\section*{Surface doping from a dopant glass: from square root to fourth root}

A glass containing $\mathrm{P_2O_5}$ or $\mathrm{B_2O_3}$ dopes the silicon beneath it through a redox reaction. At fixed temperature, and at fixed activities of silicon and $\mathrm{SiO_2}$, the concentration $C$ of ionised dopant at the silicon surface depends on the activity $a$ of the dopant oxide as
\begin{equation}
C=n_i\,\frac{A}{\sqrt{1+A}},\qquad A=\left(\frac{a}{a^*}\right)^{1/2}.
\label{eq:result}
\end{equation}
Here $n_i$ is the intrinsic carrier concentration at the process temperature and $a^*$ is a constant under these fixed conditions, defined below. The formula gives $C\propto a^{1/2}$ for $C\ll n_i$ and $C\propto a^{1/4}$ for $C\gg n_i$. The derivation has two parts: the redox reaction fixes the activity of the neutral dopant, and ionisation then turns that activity into a concentration.

\subsection*{Premises and conventions}

\begin{enumerate}
\item Temperature $T$ and pressure are fixed. Glass and silicon are in equilibrium at their interface with respect to the redox reaction.
\item The activities $a_{\mathrm{Si}}$ of silicon and $a_{\mathrm{S}}$ of $\mathrm{SiO_2}$ are the same for all glasses compared.
\item Neutral dopants, ionised dopants, electrons and holes are dilute in the silicon. Each has a chemical potential of the form $\mu^\circ+RT\ln(\text{concentration}/c^\circ)$, with $c^\circ$ a fixed reference concentration. Neither $\mu^\circ$ nor $n_i$ changes with doping.
\item One dopant element is present, with one neutral and one singly ionised state. Other charged defects and impurities are left out of the charge balance.
\item $C$ is taken just inside the silicon, at a point where the net charge density is zero. The equilibrium between glass and silicon extends to this point.
\item The dopant is fully ionised: the neutral concentration $C_0$ is much smaller than $C$, so that $C$ stands for the whole dopant concentration.
\end{enumerate}

The activity $a$ refers to one formula unit $\mathrm{M_2O}_z$, where M is the dopant element. Phosphorus has $z=5$ and boron has $z=3$. The convention matters for the exponents. Per formula unit $\mathrm{MO}_{z/2}$ the chemical potential is half as large, so with correspondingly halved standard potentials the activity is $a'=a^{1/2}$. Written in terms of $a'$, the two exponents would be $1$ and $1/2$.

\subsection*{Step 1: the redox reaction}

Silicon reduces the dopant oxide and is itself oxidised:
\begin{equation}
2\,\mathrm{M_2O}_z+z\,\mathrm{Si}\;\rightleftharpoons\;4\,\mathrm{M}+z\,\mathrm{SiO_2}.
\label{eq:redox}
\end{equation}
Both sides contain four M atoms, $2z$ oxygen atoms and $z$ silicon atoms. For phosphorus the reaction reads $2\,\mathrm{P_2O_5}+5\,\mathrm{Si}\rightleftharpoons4\,\mathrm{P}+5\,\mathrm{SiO_2}$, and for boron $2\,\mathrm{B_2O_3}+3\,\mathrm{Si}\rightleftharpoons4\,\mathrm{B}+3\,\mathrm{SiO_2}$. The product M is the neutral dopant dissolved in the silicon crystal.

At equilibrium the Gibbs energy does not change when the reaction advances by a small amount. The chemical potentials, weighted with the stoichiometric numbers, therefore balance:
\begin{equation}
2\mu_{\mathrm{ox}}+z\mu_{\mathrm{Si}}=4\mu_{\mathrm M}+z\mu_{\mathrm S}.
\end{equation}
Insert $\mu_j=\mu_j^\circ+RT\ln a_j$ for each substance, with $a_{\mathrm{ox}}=a$, and collect the standard terms in
\begin{equation}
\Delta G^\circ=4\mu_{\mathrm M}^\circ+z\mu_{\mathrm S}^\circ-2\mu_{\mathrm{ox}}^\circ-z\mu_{\mathrm{Si}}^\circ .
\end{equation}
The balance becomes
\begin{equation}
\frac{a_{\mathrm M}^4\,a_{\mathrm S}^z}{a^2\,a_{\mathrm{Si}}^z}=K_{\mathrm r},
\qquad K_{\mathrm r}=\exp\!\left(-\frac{\Delta G^\circ}{RT}\right).
\label{eq:massaction}
\end{equation}
Solving for the activity of the neutral dopant gives
\begin{equation}
a_{\mathrm M}=K_{\mathrm r}^{1/4}\left(\frac{a_{\mathrm{Si}}}{a_{\mathrm S}}\right)^{z/4}a^{1/2}.
\label{eq:neutral}
\end{equation}
By premises 1 and 2 the factors in front of $a^{1/2}$ are constant. The neutral dopant activity thus varies as the square root of the oxide activity. The exponent comes from the two M atoms in each oxide formula unit, and it does not contain $z$. Phosphorus and boron therefore share it.

\subsection*{What the fixed $\mathrm{SiO_2}$ activity requires}

Premise 2 can be tested for a binary glass with mole fraction $x$ of $\mathrm{M_2O}_z$ and $1-x$ of $\mathrm{SiO_2}$. At constant temperature and pressure the Gibbs--Duhem relation is
\begin{equation}
x\,d\ln a+(1-x)\,d\ln a_{\mathrm S}=0 .
\end{equation}
A change of composition thus changes both activities. Taking the differential of the logarithm of \eqref{eq:neutral} at fixed $a_{\mathrm{Si}}$ and inserting this relation gives
\begin{equation}
\frac{d\ln a_{\mathrm M}}{d\ln a}=\frac12-\frac z4\,\frac{d\ln a_{\mathrm S}}{d\ln a}
=\frac12+\frac{z}{4}\,\frac{x}{1-x}.
\label{eq:gd}
\end{equation}
For a series of binary glasses the exponent $1/2$ therefore requires $zx/[2(1-x)]\ll1$, which is the ratio of the second term to the first. At equal $x$, this ratio is larger for phosphorus than for boron because $z$ is larger. The steps below keep $a_{\mathrm S}$ fixed.

\subsection*{Step 2: ionisation of the dopant}

Phosphorus is a donor and ionises by $\mathrm{P^0}\rightleftharpoons\mathrm{P^+}+e^-$. Boron is an acceptor and ionises by $\mathrm{B^0}\rightleftharpoons\mathrm{B^-}+h^+$. Let $m$ be the concentration of the carrier released: $m=n$ for phosphorus and $m=p$ for boron, with $n$ and $p$ the electron and hole concentrations.

At equilibrium the chemical potential of the neutral dopant equals the sum of the potentials of the ion and the carrier. The electrostatic energies of ion and carrier at the same point are opposite and cancel in this sum. With the dilute forms of premise 3 the condition becomes
\begin{equation}
\frac{C\,m}{C_0}=K_{\mathrm I},
\label{eq:ion}
\end{equation}
where $K_{\mathrm I}$ is a concentration that depends on the dopant and on temperature.

The neutral dopant is dilute, so its activity is proportional to its concentration, $a_{\mathrm M}=\gamma C_0$, with a constant $\gamma$ of dimension inverse concentration. Equations \eqref{eq:ion} and \eqref{eq:neutral} then give
\begin{equation}
C\,m=\frac{K_{\mathrm I}}{\gamma}\,a_{\mathrm M}
=\frac{K_{\mathrm I}}{\gamma}K_{\mathrm r}^{1/4}\left(\frac{a_{\mathrm{Si}}}{a_{\mathrm S}}\right)^{z/4}a^{1/2}.
\label{eq:product}
\end{equation}
The glass thus fixes the product of ion and carrier concentrations. How this product divides into its two factors follows from the charge balance.

It is convenient to measure the product in units of $n_i^2$. Define
\begin{equation}
A=\frac{C\,m}{n_i^2}=\left(\frac{a}{a^*}\right)^{1/2},\qquad
a^*=\left(\frac{\gamma n_i^2}{K_{\mathrm I}}\right)^{2}K_{\mathrm r}^{-1/2}\left(\frac{a_{\mathrm S}}{a_{\mathrm{Si}}}\right)^{z/2}.
\label{eq:A}
\end{equation}
The constant $a^*$ is the oxide activity at which $Cm=n_i^2$. Setting $a=a^*$ in \eqref{eq:product} confirms this.

\subsection*{Step 3: charge balance}

Electrons and holes are in equilibrium with each other, so $np=n_i^2$, and the minority carrier has the concentration $n_i^2/m$. Zero net charge requires the majority carriers to balance the dopant ions and the minority carriers together:
\begin{equation}
m=C+\frac{n_i^2}{m}.
\label{eq:neutrality}
\end{equation}
For phosphorus this is $n=C+p$, and for boron it is $p=C+n$. Multiply by $m$ and insert $Cm=n_i^2A$:
\begin{equation}
m^2=Cm+n_i^2=n_i^2(1+A).
\end{equation}
Concentrations are positive, so the positive root applies:
\begin{equation}
m=n_i\sqrt{1+A}.
\label{eq:m}
\end{equation}
Dividing $Cm=n_i^2A$ by this $m$ gives $C=n_iA/\sqrt{1+A}$, which is \eqref{eq:result}.

The inverse relation is needed when a surface concentration is known and the activity is sought. Solving \eqref{eq:neutrality} for $m$ gives $m=C/2+\sqrt{C^2/4+n_i^2}$, and hence
\begin{equation}
A=\frac{C}{n_i}\left[\frac{C}{2n_i}+\sqrt{1+\frac{C^2}{4n_i^2}}\,\right].
\label{eq:inverse}
\end{equation}
The right-hand side rises with $C$ from zero without bound. Therefore $A\ll1$ and $C\ll n_i$ describe the same end of the range, and so do $A\gg1$ and $C\gg n_i$.

\subsection*{Step 4: the two limits}

For $A\ll1$ the root in \eqref{eq:result} tends to one, and
\begin{equation}
C\to n_iA=n_i\left(\frac{a}{a^*}\right)^{1/2}\qquad(C\ll n_i).
\label{eq:low}
\end{equation}
In this limit $m\to n_i$. The carriers come from the silicon itself, and their concentration does not respond to the dopant. The ion concentration is then proportional to the neutral activity and inherits its exponent $1/2$.

For $A\gg1$ the sum $1+A$ tends to $A$, and
\begin{equation}
C\to n_iA^{1/2}=n_i\left(\frac{a}{a^*}\right)^{1/4}\qquad(C\gg n_i).
\label{eq:high}
\end{equation}
In this limit $m\to C$, since the minority term $n_i^2/m$ in \eqref{eq:neutrality} is the fraction $1/(1+A)$ of $m$, which tends to zero. The product $Cm$ becomes $C^2$, and taking its square root halves the exponent.

Dividing each limiting law by \eqref{eq:result} gives its error at any doping:
\begin{equation}
\frac{n_iA}{C}=\sqrt{1+A}=\frac{m}{n_i},\qquad
\frac{n_iA^{1/2}}{C}=\sqrt{1+\frac1A}=\sqrt{\frac{m}{C}} .
\end{equation}
Both ratios exceed one, so the true curve lies below both limiting laws. These laws cross at $A=1$, where each gives $C=n_i$ while \eqref{eq:result} gives $C=n_i/\sqrt2$.

Step 4 is illustrated by a double-logarithmic plot of $C/n_i$ against $a/a^*$, with the temperature and the activities of silicon and $\mathrm{SiO_2}$ held fixed. The full relation follows the square-root law at low oxide activity, passes below the crossing of the two limiting laws at $a=a^*$, and approaches the fourth-root law at high activity.

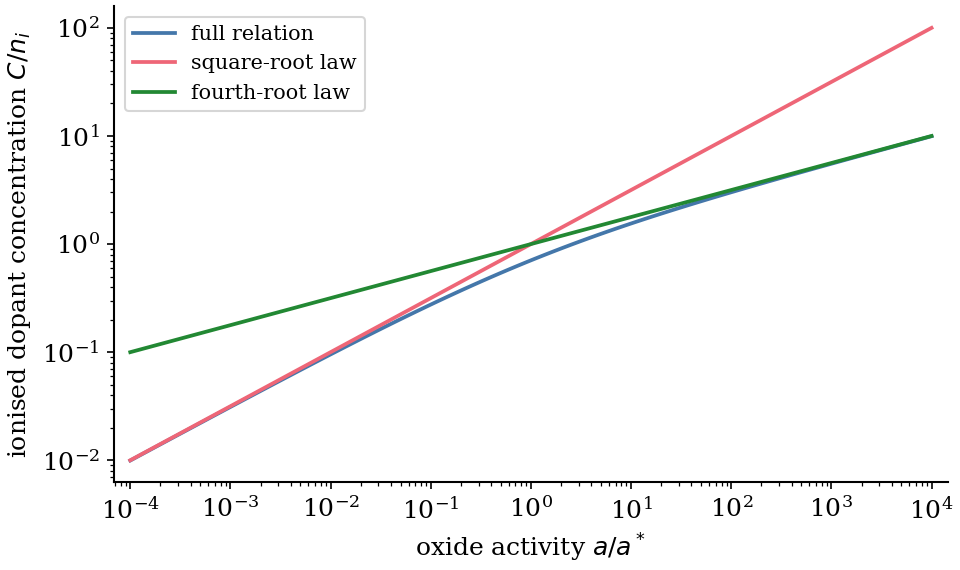

\subsection*{Step 5: the exponent between the limits}

On a double-logarithmic plot of $C$ against $a$, the local exponent is the slope $s=d\ln C/d\ln a$. Since $\ln A=\frac12\ln a+\text{const}$,
\begin{equation}
s=\frac12\,\frac{d\ln C}{d\ln A}
=\frac12\left[1-\frac{A}{2(1+A)}\right]
=\frac14\left[1+\frac1{1+A}\right]
=\frac14\left[1+\frac{n_i^2}{m^2}\right].
\label{eq:slope}
\end{equation}
The last form uses \eqref{eq:m}. The ratio $n_i^2/m^2$ is the minority carrier concentration divided by the majority carrier concentration. It falls from one to zero as the doping rises, so $s$ falls smoothly from $1/2$ to $1/4$.

Integrating the bounds $1/4<s<1/2$ over $\ln a$ yields a rule for two glasses. If the activity is raised by a factor $f>1$, then
\begin{equation}
f^{1/4}<\frac{C(fa)}{C(a)}<f^{1/2}.
\label{eq:bounds}
\end{equation}

At $C=n_i$ equation \eqref{eq:inverse} gives $A=(1+\sqrt5)/2$. This number satisfies $1+A=A^2$, and \eqref{eq:slope} becomes
\begin{equation}
s(C=n_i)=\frac{5-\sqrt5}{8}.
\label{eq:sni}
\end{equation}
A surface doped to $n_i$ thus follows neither limiting exponent.

\subsection*{What full ionisation requires}

Equation \eqref{eq:ion} also gives the neutral fraction that premise 6 neglects:
\begin{equation}
\frac{C_0}{C}=\frac{m}{K_{\mathrm I}}.
\end{equation}
Full ionisation therefore means $m\ll K_{\mathrm I}$. For $C\gg n_i$, where $m\to C$, the fourth-root law holds in the window $n_i\ll C\ll K_{\mathrm I}$, and it needs $K_{\mathrm I}\gg n_i$ for this window to exist.

The charge balance contains the ions but not the neutral dopants, so \eqref{eq:result} remains correct for the ion concentration when neutrals are counted. The total concentration is then
\begin{equation}
C+C_0=n_i\left[\frac{A}{\sqrt{1+A}}+\frac{n_i}{K_{\mathrm I}}A\right].
\end{equation}
If the same dilute laws are continued to $A\to\infty$, the second term dominates, and the total returns to the exponent $1/2$.

\subsection*{Numerical illustration: a crossover glass}

Consider a donor-doped model semiconductor with an assumed intrinsic concentration $n_i$ of 10¹⁹ cm$^{-3}$ at the process temperature. Full ionisation is also assumed. A reference glass gives a surface concentration $C_1$ of 4 × 10¹⁹ cm$^{-3}$. A second glass, with the same silicon and $\mathrm{SiO_2}$ activities, is to give $C_2$ of 10¹⁹ cm$^{-3}$, which equals $n_i$. The task is to find the ratio $a_2/a_1$ of the oxide activities.

Equation \eqref{eq:inverse} converts both concentrations. The reference glass has $A_1$ = 16.9, and the crossover glass needs $A_2$ = 1.62. Since $A\propto a^{1/2}$,
\begin{equation}
\frac{a_2}{a_1}=\left(\frac{A_2}{A_1}\right)^2 ,
\end{equation}
which is 0.00912. The constant $a^*$ has cancelled, so one reference reading replaces knowledge of $K_{\mathrm r}$, $K_{\mathrm I}$ and $\gamma$.

A single power law drawn through the reference reading would give $(C_2/C_1)^4$ for the fourth root and $(C_2/C_1)^2$ for the square root. The table lists these activity ratios and the concentration that \eqref{eq:result} then predicts for each glass.

\begin{center}
\begin{tabular}{lcc}
Rule used to choose the glass & $a_2/a_1$ & resulting $C$ (cm$^{-3}$)\\
\hline
fourth-root law & 0.00391 & 7.38 × 10¹⁸\\
full relation & 0.00912 & 1.00 × 10¹⁹\\
square-root law & 0.0625 & 1.85 × 10¹⁹
\end{tabular}
\end{center}

The fourth-root law lowers the activity too far, and the surface is doped below the target. The square-root law lowers it too little, and the surface is doped above the target.

At the crossover glass the local exponent from \eqref{eq:sni} is 0.345. Doubling the oxide activity there multiplies $C$ by 1.26, which lies between the factors 1.19 and 1.41 of the two limiting laws, as \eqref{eq:bounds} requires.